How oxygen pressure suppresses GeO loss: a three-halves-power law

A GeO2 surface in hot oxygen can lose germanium by releasing GeO vapour. Raising the oxygen pressure acts on this loss twice: it lowers the GeO pressure at the surface, and it slows the diffusion of GeO through the gas. This guide derives both effects and combines them. At each stop, write down your prediction before reading on.

1. Premises and symbols

The oxide is pure, solid GeO2 with a flat surface at z = 0. The gas lies at z > 0. Far from the surface it is pure O2 at total pressure P. The premises are:

(a) The gas is ideal, and its temperature T and total pressure P are uniform.

(b) The surface exchanges GeO and O2 with the gas fast enough that the gas touching it is in equilibrium with GeO2. The activity of the solid is set to 1 at every pressure considered.

(c) The oxide keeps its composition while it loses material, and no O2 is consumed by germanium beneath it. Each GeO leaving the surface is therefore accompanied by half an O2.

(d) Transport is steady and one-dimensional through a gas layer of thickness δ. This thickness does not change with P. At z = δ the flowing O2 sweeps GeO away, so its mole fraction there is zero.

(e) GeO and O2 are the gas species counted, and they do not react within the layer.

(f) The diffusion coefficient D of GeO in O2 depends on T and P, but not on the mole fraction of GeO.

The mole fraction of GeO is x, with value x_s at the surface. The partial pressures are p_GeO = xP and p_O2 = (1 − x)P. The total molar concentration is c = P/(RT). The flux N is the amount of GeO crossing unit area per unit time, counted positive from the oxide into the gas. The standard pressure is p° = 1 bar.

2. What oxygen does to the GeO pressure

The surface reaction is

GeO2(s) ⇌ GeO(g) + ½ O2(g).

Stop and predict. If the O2 pressure is made four times larger, what happens to the equilibrium pressure of GeO?

At equilibrium the chemical potentials on the two sides are equal:

μ(GeO2) = μ(GeO) + ½ μ(O2).

For an ideal gas, μ = μ° + RT ln(p/p°). For the solid at unit activity, μ = μ°. Inserting these gives

RT ln(p_GeO/p°) + ½ RT ln(p_O2/p°) = −ΔG°,

where ΔG° = μ°(GeO) + ½ μ°(O2) − μ°(GeO2) is the standard Gibbs energy of the reaction as written. Dividing by RT and exponentiating gives

(p_GeO/p°)(p_O2/p°)^(1/2) = K, with K = exp(−ΔG°/(RT)).

Hence

p_GeO = K p° (p_O2/p°)^(−1/2).

Four times the O2 pressure halves the GeO pressure. The exponent −½ is the negative of the number of O2 molecules released per GeO.

In the gas at the surface, p_GeO = x_s P and p_O2 = (1 − x_s)P. Substituting both into the equilibrium condition gives

x_s √(1 − x_s) = ε, with ε = K (p°/P)^(3/2).

The power 3/2 is already visible. One factor of P comes from converting a partial pressure into a mole fraction, and the factor √P comes from the oxygen equilibrium. It remains to show how the flux depends on x_s.

3. What pressure does to diffusion

Stop and predict. At fixed temperature, the gas is compressed to twice its pressure. Does a GeO molecule diffuse at the same rate, at half the rate, or at a quarter of it?

Consider a GeO molecule drifting slowly at velocity u through O2 of number density n. In a dilute gas, collisions involve two molecules at a time, and successive collisions are independent. The mean momentum lost per unit time is then proportional to the collision rate, and so to n. For small u it is also proportional to u. The mean drag force is therefore

drag = s(T) n u,

where s(T) depends on temperature and on the two kinds of molecule, but not on pressure. The Einstein relation states that D equals k_B T divided by the drag coefficient s(T) n. With n = P/(k_B T),

D = k_B T/(s(T) n) = (k_B T)²/(s(T) P).

The diffusion coefficient is halved when the pressure doubles. Define

B(T) = P D,

which is independent of pressure. This derivation applies to dilute GeO; premise (f) extends the same D to all mole fractions used below.

The product of total concentration and diffusion coefficient is now

cD = [P/(RT)] [B/P] = B/(RT).

The pressure has cancelled. A denser gas holds more molecules per volume, but each diffuses more slowly in the same proportion. At a given difference in mole fraction, the diffusive flux through the layer therefore does not depend on P.

4. The flux through the gas layer

Stop and predict. The surface releases O2 as well as GeO. Does the resulting gas flow help or hinder the GeO on its way out?

By premise (c), the O2 flux is N/2 in the same direction as the GeO flux. The total molar flux is 3N/2. The GeO flux is the share carried by this total flow plus Fick diffusion relative to it:

N = x (3N/2) − cD dx/dz.

The first term on the right is positive, so the flow helps. Collecting the terms in N gives

N (1 − 3x/2) = −cD dx/dz.

Steady transport without reaction makes N the same at every z. Separate the variables and integrate from a position z, where the mole fraction is x, to z = δ, where it is zero:

N(δ − z) = cD ∫₀ˣ dx′/(1 − 3x′/2) = −(2/3) cD ln(1 − 3x/2).

Solving for the mole fraction gives the profile

x(z) = (2/3) {1 − exp[−3N(δ − z)/(2cD)]}.

This settles a question left open in section 2. The function x√(1 − x) rises from zero, reaches its maximum at x = 2/3, and then falls, because its derivative is

d[x√(1 − x)]/dx = (1 − 3x/2)/√(1 − x).

An equilibrium condition with a small ε consequently has two roots, one on each side of 2/3. The profile shows that any finite positive flux has x_s < 2/3, so the lower root is the one required. It exists for 0 < ε < 2/(3√3), the upper bound being the value of x√(1 − x) at its maximum.

Setting z = 0 in the integrated equation gives the flux:

N = [B/(RTδ)] F, with F = −(2/3) ln(1 − 3x_s/2).

Together with x_s√(1 − x_s) = ε, this determines the loss within the stated premises, including the flow caused by the released gas.

The profile also answers a related question: could solid GeO2 condense from the gas inside the layer? At a point with mole fraction x, the reaction quotient is

Q = (P/p°)^(3/2) x√(1 − x).

At the surface Q = K. Away from the surface x is smaller, and x√(1 − x) increases with x on the branch in use. Thus Q < K throughout the layer beyond the surface. The gas there is undersaturated with respect to GeO2, and condensation of the solid has no thermodynamic driving force.

5. The dilute limit

Stop and predict. When GeO is a small fraction of the gas, which power of P remains in the flux?

For small x_s, expand the equilibrium condition:

ε = x_s√(1 − x_s) = x_s − x_s²/2 + O(x_s³).

Inverting this series gives

x_s = ε + ε²/2 + O(ε³).

The logarithm in the flux expands as

F = x_s + (3/4)x_s² + O(x_s³).

Substituting x_s gives the second-order coefficient ½ + ¾ = 5/4, so

F = ε + (5/4)ε² + O(ε³).

Therefore F/ε → 1 as ε → 0. The leading flux is

N = [B/(RTδ)] ε = [B K (p°)^(3/2)/(RTδ)] P^(−3/2).

At fixed temperature, every factor in front of P^(−3/2) is constant. This is the three-halves-power law:

N ∝ P^(−3/2).

It holds under premises (a) to (f) in the limit of dilute GeO, ε → 0.

The same result follows from Fick's law written with concentrations. In the dilute limit, the surface concentration of GeO is p_GeO/(RT), and the outer concentration is zero. Thus

N = D p_GeO/(RTδ).

Here D contributes P^(−1), and p_GeO contributes P^(−1/2). Their product supplies the full exponent.

The next term shows how the law begins to bend. From the expansion of F,

d ln F/d ln ε = 1 + (5/4)ε + O(ε²).

Since ln ε contains −(3/2) ln P, the local pressure exponent is

d ln N/d ln P = −(3/2)[1 + (5/4)ε + O(ε²)].

For small nonzero ε the fall with pressure is thus slightly steeper than the limiting power. The reason can be read from the two expansions: GeO at the surface lowers the O2 pressure there to (1 − x_s)P, which raises x_s above ε, and the outward flow adds to diffusion. Both contributions to N grow relative to the leading term as P falls.

This departure from the dilute limit appears when the full flux factor F and its leading term ε are plotted against the scaled pressure P/(K^(2/3) p°), with temperature and layer thickness held fixed. The two curves draw together as the pressure rises. At a scaled pressure of 2 the full flux is 2.6 times the dilute value.

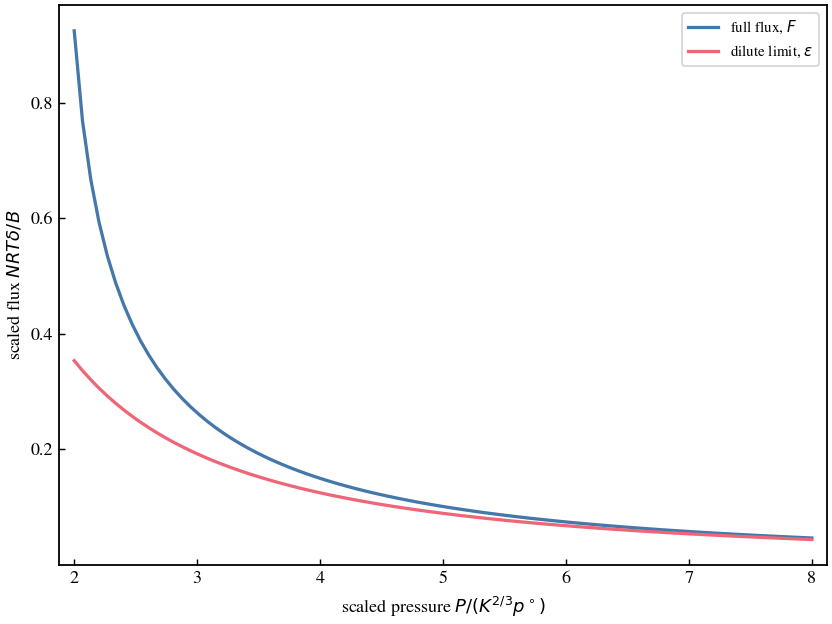

6. Check your understanding by separating the two effects

Stop and predict. Suppose the total pressure stays fixed, but part of the O2 is replaced by an inert gas. Does the loss still follow the power −3/2 in the oxygen pressure?

Let the oxygen fraction far from the surface be f, and let x_s be small compared with f. To leading order the surface oxygen pressure is fP. Assume that PD keeps the same value B in the mixture. Then

p_GeO = K p° (fP/p°)^(−1/2),

and the dilute flux becomes

N = [B K (p°)^(3/2)/(RTδ)] f^(−1/2) P^(−3/2).

At fixed total pressure, changing f changes the loss with exponent −½ in the oxygen pressure. The diffusion coefficient stays put, so its contribution is absent. In pure O2 the oxygen pressure and the total pressure rise together, and both contributions appear.

Stop and predict. Now suppose that some other process holds the GeO pressure at the surface at a fixed value p_f, whatever the oxygen pressure. What exponent results in pure O2?

The dilute flux is then

N = B p_f/(RTδP).

The exponent is −1. The oxygen equilibrium no longer contributes, while slower diffusion still does. A loss exponent of −3/2 therefore depends on premise (b), and not on gas transport alone.

One more question tests the use of the law. By what factor must the pressure of pure O2 rise to halve the loss? Setting (P₂/P₁)^(−3/2) = ½ gives P₂/P₁ = 2^(2/3) = 1.59.

7. Numerical illustration: an O2 anneal at 5 bar and 450 °C

Consider a model GeO2 film annealed after oxidation in pure O2 at 5 bar and 450 °C, which is 723.15 K. Compare it with the same anneal at 1 bar. The model uses these assumed parameters:

• standard reaction Gibbs energy at the anneal temperature, ΔG° = 330 kJ/mol
• diffusion coefficient at the anneal temperature and 1 bar, D = 0.8 cm²/s
• gas-layer thickness, δ = 5 mm
• wafer diameter, 300 mm, with one face exposed
• anneal time, 3600 s

Stop and predict. Estimate the ratio of the two losses before using any of the assumed parameters.

The ratio needs the pressures alone:

N(5 bar)/N(1 bar) = (5/1)^(−3/2) = 0.0894.

The equilibrium contributes a factor 0.447, and diffusion contributes a factor 0.200.

For the absolute loss, first calculate the equilibrium constant:

K = exp(−ΔG°/(RT)) = 1.46 × 10⁻²⁴.

At 5 bar this gives

p_GeO = K p° (P/p°)^(−1/2) = 6.52 × 10⁻²⁵ bar,

ε = K (p°/P)^(3/2) = 1.30 × 10⁻²⁵.

The leading relative correction to the flux, (5/4)ε, is 1.63 × 10⁻²⁵, so the dilute formula applies to this model. The diffusion coefficient at 5 bar is 0.160 cm²/s. The flux is

N = D p_GeO/(RTδ) = 3.47 × 10⁻²⁶ mol/(m² s).

At 1 bar the same calculation gives 3.88 × 10⁻²⁵ mol/(m² s).

Multiplying each flux by the Avogadro constant, the wafer area and the anneal time turns it into a mean number of GeO molecules lost per wafer. The results are 5.32 at 5 bar and 59.5 at 1 bar. These are averages over many identical anneals, so they need not be whole numbers. Their absolute size belongs to the model, since it rests on the assumed parameters; their ratio, 0.0894, follows from the three-halves-power law and the two pressures.